# Axial contraction and in-plane stress of a c-plane GaN film

A c-plane film has the hexagonal $c$ axis of the wurtzite crystal along its surface normal. A substrate that stretches the film equally in all in-plane directions makes it thinner and puts it under tension. The problems below derive both effects from Hooke's law and then apply them to a GaN buffer on silicon.

**Conventions.** The $z$ axis points along $c$, and $x$ and $y$ lie in the film plane. A strain is positive for elongation and is measured from the stress-free film at the same temperature. A stress is positive for tension. Shear strains are tensor components, so the engineering shear is $2\varepsilon_{xz}$. Strains are small and the response is linear. The electric field in the film is held at zero, so Hooke's law contains no piezoelectric term.

With these conventions a wurtzite crystal obeys

$$\begin{aligned}
\sigma_{xx}&=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy}+C_{13}\varepsilon_{zz},\\
\sigma_{yy}&=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy}+C_{13}\varepsilon_{zz},\\
\sigma_{zz}&=C_{13}(\varepsilon_{xx}+\varepsilon_{yy})+C_{33}\varepsilon_{zz},\\
\sigma_{xz}&=2C_{44}\varepsilon_{xz},\quad \sigma_{yz}=2C_{44}\varepsilon_{yz},\quad \sigma_{xy}=(C_{11}-C_{12})\varepsilon_{xy}.
\end{aligned}$$

The crystal is elastically stable: every nonzero strain costs energy. For hexagonal symmetry this means $C_{44}>0$, $C_{11}>|C_{12}|$ and $C_{33}(C_{11}+C_{12})>2C_{13}^2$. The last two conditions together give $C_{33}>0$.

**Model film.** The numerical examples use the compiled GaN values $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa (Oses 2018). The other two constants are assumed: $C_{12}$ = 140 GPa and $C_{13}$ = 100 GPa. Numbers that depend on them describe this model film.

## Problem 1: Stress in an equally stretched film

The in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=e$ with $\varepsilon_{xy}=0$. The axial strain $\varepsilon_{zz}$ is still unknown. Find the normal stresses, and show that the in-plane stress does not depend on the direction chosen within the wafer plane.

### Solution

Insert the strains into the first three lines of Hooke's law:

$$\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})e+C_{13}\varepsilon_{zz},$$

$$\sigma_{zz}=2C_{13}e+C_{33}\varepsilon_{zz}.$$

The factor 2 in the second equation counts the two stretched directions. Each contributes $C_{13}e$ to the axial stress.

The in-plane shear stress is zero because $\varepsilon_{xy}=0$. The in-plane part of the stress tensor is therefore a number $\sigma$ times the two-dimensional unit matrix. For an in-plane unit vector $(\cos\theta,\sin\theta)$ the normal stress is

$$\sigma\cos^2\theta+\sigma\sin^2\theta=\sigma .$$

The angle drops out. One value $\sigma$ describes the in-plane stress, whatever the direction of the wafer flat. What remains to be found is $\varepsilon_{zz}$, and the free surface fixes it.

## Problem 2: What the free surface demands

The film is flat and laterally uniform, its top surface carries no force, and no body force acts. Show that $\sigma_{zz}$, $\sigma_{xz}$ and $\sigma_{yz}$ vanish at every depth. Then find the axial strain.

### Solution

Static equilibrium requires, for each $i=x,y,z$,

$$\frac{\partial\sigma_{xi}}{\partial x}+\frac{\partial\sigma_{yi}}{\partial y}+\frac{\partial\sigma_{zi}}{\partial z}=0 .$$

Lateral uniformity removes the first two terms. What is left is $d\sigma_{zi}/dz=0$, so each of the three components $\sigma_{zi}$ is constant through the depth. A force-free top surface has $\sigma_{zi}=0$. The constant is therefore zero, and the condition holds down to the substrate interface.

The two shear conditions read $2C_{44}\varepsilon_{xz}=0$ and $2C_{44}\varepsilon_{yz}=0$. Since $C_{44}>0$, both shear strains vanish. The film deforms along its normal without tilting.

The axial condition, with the result of Problem 1, is

$$2C_{13}e+C_{33}\varepsilon_{zz}=0 ,$$

and it gives

$$\boxed{\varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,e}$$

For $C_{13}>0$ a film under in-plane tension becomes thinner, and a film under in-plane compression becomes thicker. In the model film the ratio $-\varepsilon_{zz}/e$ is 0.503.

The equilibrium argument contains no elastic constant. It therefore also covers a stack of laterally uniform layers, because the force per area is continuous across each interface. Every c-plane wurtzite layer in the stack obeys the boxed relation with its own constants and its own strain $e$.

## Problem 3: The biaxial modulus

Express the in-plane stress through $e$ alone. Compare the result with a film whose thickness is held fixed.

### Solution

Put the axial strain of Problem 2 into the in-plane stress of Problem 1:

$$\sigma=(C_{11}+C_{12})e+C_{13}\left(-\frac{2C_{13}}{C_{33}}e\right).$$

Collecting the factor $e$ gives

$$\boxed{\sigma=M e,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}}$$

The coefficient $M$ is the biaxial modulus of the c-plane film. The stability condition $C_{33}(C_{11}+C_{12})>2C_{13}^2$, divided by $C_{33}$, states that $M>0$. A positive $e$ therefore means tension.

If the thickness were held fixed, $\varepsilon_{zz}$ would be zero and the stress would be $(C_{11}+C_{12})e$. The free surface lowers the modulus by $2C_{13}^2/C_{33}$. This term is quadratic in $C_{13}$, because $C_{13}$ enters twice: once to produce the contraction, and once to pass its effect back to the in-plane stress.

For the model film the fixed-thickness modulus is 530 GPa and the biaxial modulus is 480 GPa. The reduction is 9.48 %.

## Problem 4: The same result from energy

Write the elastic energy per volume as a function of $e$ and $\varepsilon_{zz}$. Show that the free film takes the axial strain with the lowest energy at fixed $e$, and find that energy.

### Solution

In linear elasticity the energy density is half the sum of stress times strain. With no shear,

$$w=\tfrac12\left(2\sigma e+\sigma_{zz}\varepsilon_{zz}\right).$$

Insert both stresses from Problem 1:

$$w=(C_{11}+C_{12})e^2+2C_{13}e\,\varepsilon_{zz}+\tfrac12C_{33}\varepsilon_{zz}^2 .$$

Completing the square in $\varepsilon_{zz}$ gives

$$w=\frac{C_{33}}2\left(\varepsilon_{zz}+\frac{2C_{13}}{C_{33}}e\right)^2+\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)e^2 .$$

The first term cannot be negative, since $C_{33}>0$. It vanishes at the axial strain of Problem 2, which is therefore the minimum. The remaining energy density is

$$w_{\min}=M e^2 .$$

There is no factor $\tfrac12$ here, because two in-plane directions are stretched and each stores $\tfrac12Me^2$. The work balance confirms this. Raising the strain by $de$ in both directions does work $2\sigma\,de$ per volume, while the free surface does none. Hence

$$\int_0^e 2M e'\,de'=M e^2 .$$

A film of thickness $t$ stores the energy $M e^2t$ per wafer area.

## Problem 5: Biaxial modulus and Young's modulus

A bar cut from the same crystal is pulled along $x$ with stress $s$, and its sides are free, so $\sigma_{yy}=\sigma_{zz}=0$. Find its Young's modulus $E_x=s/\varepsilon_{xx}$ and compare it with $M$. Then check the film results in the isotropic limit.

### Solution

Split the load into two parts that are easy to solve:

$$(\sigma_{xx},\sigma_{yy})=(s,0)=\left(\tfrac s2,\tfrac s2\right)+\left(\tfrac s2,-\tfrac s2\right).$$

In both parts $\sigma_{zz}=0$. The first part is the equally stretched film, with $\varepsilon_{xx}=s/(2M)$.

For the second part try $\varepsilon_{xx}=-\varepsilon_{yy}=g$ and $\varepsilon_{zz}=0$. Hooke's law then gives $\sigma_{xx}=-\sigma_{yy}=(C_{11}-C_{12})g$ and $\sigma_{zz}=0$, as required. Hence $g=s/[2(C_{11}-C_{12})]$.

Adding the two strains gives

$$\frac1{E_x}=\frac12\left(\frac1M+\frac1{C_{11}-C_{12}}\right).$$

Young's modulus is the harmonic mean of $M$ and $C_{11}-C_{12}$, so it lies between them. In the model film $C_{11}-C_{12}$ is 250 GPa and $E_x$ is 329 GPa, below $M$ = 480 GPa. Multiplying the in-plane strain by Young's modulus would thus underestimate the film stress, because it leaves out the pull in the second direction.

**Isotropic limit.** An isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$ has

$$C_{11}=C_{33}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},\qquad C_{12}=C_{13}=\frac{E\nu}{(1+\nu)(1-2\nu)} .$$

The contraction becomes

$$\varepsilon_{zz}=-\frac{2\nu}{1-\nu}\,e .$$

For the modulus, the sum $C_{11}+C_{12}$ is $E/[(1+\nu)(1-2\nu)]$. Subtracting $2C_{13}^2/C_{33}$ leaves

$$M=\frac{E\,(1-\nu-2\nu^2)}{(1+\nu)(1-2\nu)(1-\nu)}=\frac{E}{1-\nu},$$

since $1-\nu-2\nu^2=(1+\nu)(1-2\nu)$. The contraction ratio is $2\nu/(1-\nu)$ and not $\nu$, because two directions are loaded at once.

## Problem 6: Stress from a measured axial strain

X-ray diffraction gives the lattice parameter $c$ of the film. With the value $c_{\rm free}$ of the unstrained crystal at the same temperature, the axial strain is $\varepsilon_{zz}=(c-c_{\rm free})/c_{\rm free}$. Find the in-plane stress from $\varepsilon_{zz}$ for $C_{13}>0$. How strongly does the answer depend on $C_{13}$, compared with a stress found from the in-plane strain?

### Solution

Invert the contraction relation, $e=-C_{33}\varepsilon_{zz}/(2C_{13})$, and multiply by $M$:

$$\sigma=-K\varepsilon_{zz},\qquad K=\frac{C_{33}M}{2C_{13}}=\frac{C_{33}(C_{11}+C_{12})}{2C_{13}}-C_{13}.$$

The minus sign means that a shortened $c$ parameter indicates in-plane tension. A made-up reading of $\varepsilon_{zz}$ = −0.05 % gives the model film a stress of 0.477 GPa.

To compare sensitivities, hold the other constants fixed and take the relative change of each modulus per relative change of $C_{13}$. Differentiating $M$ gives

$$\frac{C_{13}}{M}\frac{\partial M}{\partial C_{13}}=-q,\qquad q=\frac{4C_{13}^2}{C_{33}M}.$$

The modulus $K$ contains $M$ and an additional factor $1/C_{13}$. Its relative change is therefore

$$\frac{C_{13}}{K}\frac{\partial K}{\partial C_{13}}=-(1+q).$$

Since $q>0$, the stress found from the axial strain depends more strongly on $C_{13}$ than the stress found from the in-plane strain. For the model film $q$ is 0.209 and $1+q$ is 1.21. The table repeats the calculation with two further assumed values of $C_{13}$.

| $C_{13}$ (GPa) | $M$ (GPa) | $K$ (GPa) | Stress from the axial reading (GPa) |
|---|---|---|---|
| 90 | 489 | 1080 | 0.541 |
| 100 | 480 | 955 | 0.477 |
| 110 | 469 | 849 | 0.424 |

A stress reported from a $c$-parameter measurement therefore needs the value of $C_{13}$ stated with it.

The plot below shows how the stress found from a fixed axial strain and the stress found from a fixed in-plane strain change with the value used for $C_{13}$. Each is divided by its value at $C_{13}$ = 100 GPa, and the other elastic constants are those of the model film. Both curves fall as $C_{13}$ grows, but the one for the axial strain is much steeper.

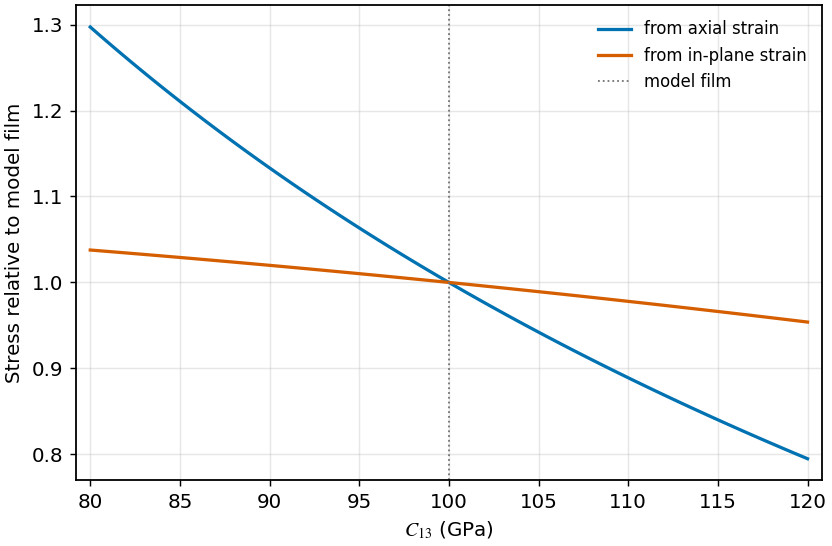

## Problem 7: Strain left after cooling on a substrate

At the growth temperature $T_g$ the film has in-plane strain $e_g$. It is then cooled to $T_0$. The substrate is thick enough to be treated as unstrained and flat, the bond does not slip, and the film does not relax plastically. The mean in-plane expansion coefficients over the interval, referred to lengths at $T_g$, are $\alpha_f$ for the film and $\alpha_s$ for the substrate. Find the final strain $e_0$.

### Solution

Let $L_f$ be the lateral length that the film would have if it were free at $T_g$. Its bonded length there is $L_f(1+e_g)$. Write $\Delta T=T_g-T_0>0$.

On cooling, the free length would shrink to $L_f(1-\alpha_f\Delta T)$. The bonded film follows the substrate instead, and its length becomes $L_f(1+e_g)(1-\alpha_s\Delta T)$. The strain at $T_0$ compares these two lengths:

$$e_0=\frac{(1+e_g)(1-\alpha_s\Delta T)}{1-\alpha_f\Delta T}-1 .$$

Linear elasticity keeps terms of first order in the small quantities $e_g$, $\alpha_s\Delta T$ and $\alpha_f\Delta T$. To this order

$$e_0=e_g+e_{\rm th},\qquad e_{\rm th}=(\alpha_f-\alpha_s)\Delta T .$$

If the film would contract more than the substrate, then $\alpha_f>\alpha_s$ and cooling adds tension. A compressive growth strain, $e_g<0$, counteracts it.

The stress at $T_0$ is $Me_0$ with the elastic constants at $T_0$. The constants at higher temperatures do not enter, because the elastic stress depends on the final strain and not on the path to it.

## Problem 8: GaN buffer under tension on silicon

A GaN buffer of thickness $t$ = 2000 nm is grown on silicon at 1300 K with a compressive strain $e_g$ = −0.2 % and cooled to 300 K. For silicon use the compiled expansion coefficient 2.6 ppm/K (Kaye and Laby, 293 K), taken as constant over the interval. For the film assume an in-plane coefficient of 5.5 ppm/K. Use the model film's elastic constants at the final temperature.

Find the final strain, the axial strain, the stress, the change in thickness and the stored energy per area. Then find the growth strain that would bring the final tension to 0.2 GPa.

### Solution

**In-plane strain.** Cooling contributes $e_{\rm th}$ = 0.290 %. Adding the growth strain gives

$e_0$ = 0.0900 %.

The result is positive, so the cooled buffer is under tension although it grew under compression.

**Axial strain.** The relation of Problem 2 gives

$\varepsilon_{zz}=-(2C_{13}/C_{33})e_0$ = −0.0452 %.

The thickness changes by $\varepsilon_{zz}t$ = −0.905 nm relative to the free film at the final temperature.

**Stress.** The biaxial modulus of Problem 3 gives

$\sigma=Me_0$ = 0.432 GPa.

The axial stress serves as a check. The in-plane stretch contributes $2C_{13}e_0$ = 0.180 GPa and the contraction contributes $C_{33}\varepsilon_{zz}$ = −0.180 GPa. They cancel, as the free surface demands.

**Force and energy.** The film carries a force per width of $\sigma t$ = 864 N/m. By Problem 4 it stores $Me_0^2t$ = 0.777 J/m² of elastic energy.

**Choice of growth strain.** Without any growth strain the cooled film would carry $Me_{\rm th}$ = 1.39 GPa. To reach a chosen final stress $\sigma_{\rm lim}$, set $M(e_g+e_{\rm th})=\sigma_{\rm lim}$ and solve:

$$e_g=\frac{\sigma_{\rm lim}}{M}-e_{\rm th}.$$

For $\sigma_{\rm lim}$ = 0.2 GPa this requires $e_g$ = −0.248 %, a stronger compression than the one given. For zero final stress the growth strain must equal $-e_{\rm th}$, which is −0.290 %.

The energy responds more strongly than the stress. At fixed thickness the stress is proportional to $e_0$ and the stored energy to $e_0^2$, so halving the final strain halves the stress and reduces the energy to one quarter.